# Moisture front in a low-k film with saturable traps

A model film of plasma-damaged porous SiCOH lies between impermeable layers and is diced at $x=0$. It starts dry. In air at 85 °C and 85 percent relative humidity, the edge holds mobile water at concentration $c_0$. Mobile water diffuses with constant diffusivity $D$. Trap sites of density $N\gg c_0$ each bind one molecule, irreversibly and so fast that a sharp front at $x=s(t)$ separates full traps from empty ones. Hence $c(0,t)=c_0$, $c(s,t)=0$ and $s(0)=0$.

The assumed parameters for this condition are $D=$ 10⁻⁹ cm²/s, $c_0=$ 10¹⁹ cm⁻³ and $N=$ 10²¹ cm⁻³. The exposure lasts 100 hours.

## Wrong attempt: total water drives the flux

**This attempt is wrong.** The film at the edge contains $c_0+N$ water molecules per volume. Taking a straight profile from there to the front gives the flux

$$J=\frac{D(c_0+N)}{s}. \qquad\text{(W)}$$

This flux fills the traps at the front, $N\,ds/dt=J$, so

$$s_{\text{wrong}}=\sqrt{\frac{2D(c_0+N)t}{N}}.$$

The wrong answer is 270 µm.

## The symptom

Let $c_0\to0$ at fixed $N$. The edge then supplies no mobile water, so the front must stand still. The formula instead gives $s_{\text{wrong}}\to\sqrt{2Dt}$.

## The faulty line

Line (W) is at fault. Bound water does not move, so it carries no diffusive flux. The density $N$ belongs in the front balance, as the water needed per volume, and the concentration that drives the flux is $c_0$.

## Mended derivation

Behind the front the traps are full, so mobile water obeys $\partial c/\partial t=D\,\partial^2c/\partial x^2$. At the front, the arriving mobile water fills the traps:

$$N\frac{ds}{dt}=-D\left.\frac{\partial c}{\partial x}\right|_{x=s}.$$

Try $c=c_0u(y)$ with $y=x/s$ and $s\,ds/dt=kD$, where $k$ is constant. The two equations become

$$u''+k\,y\,u'=0,\qquad k=\frac{c_0}{N}\,|u'(1)|,$$

with $u(0)=1$ and $u(1)=0$.

The first equation gives $|u'(y)|=|u'(0)|\,e^{-ky^2/2}$, which falls with $y$. Since $u$ drops by 1 over unit length, the mean of $|u'|$ is 1. Therefore $|u'(1)|\le1\le|u'(0)|$, which gives $e^{-k/2}\le|u'(1)|\le1$. It follows that $k\le c_0/N$, and

$$\frac{c_0}{N}\,e^{-c_0/(2N)}\le k\le\frac{c_0}{N}.$$

For $c_0/N\to0$ the ratio of $k$ to $c_0/N$ tends to 1. Integrating $s\,ds/dt=kD$ from $s(0)=0$ then gives

$$\boxed{s=\sqrt{\frac{2Dc_0t}{N}}}$$

The bounds on $k$ place the model's full solution below this value by at most a fraction $1-e^{-c_0/(4N)}$, here 0.25 percent.

## Size of the error

The two formulas differ by the factor

$$\frac{s_{\text{wrong}}}{s}=\sqrt{1+\frac{N}{c_0}}.$$

| Quantity in the model film | Wrong | Mended |
|---|---:|---:|
| Front depth after 100 hours (µm) | 270 | 26.8 |
| Time to reach a wire 50 µm from the edge (hours) | 3.44 | 347 |

The slip overstates the depth by a factor of 10.0. Because time scales as depth squared, it understates the time to reach the wire by a factor of 101.

Only the mended front depth goes to zero with $c_0$; the wrong one stays near 268 µm, the value of $\sqrt{2Dt}$. Both are plotted against the edge concentration for an exposure of 100 hours, with $D=$ 10⁻⁹ cm²/s and $N=$ 10²¹ cm⁻³ held fixed.

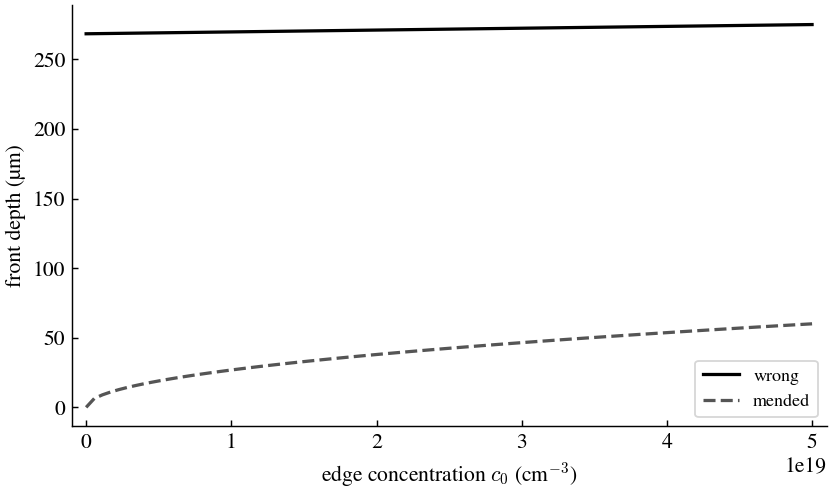

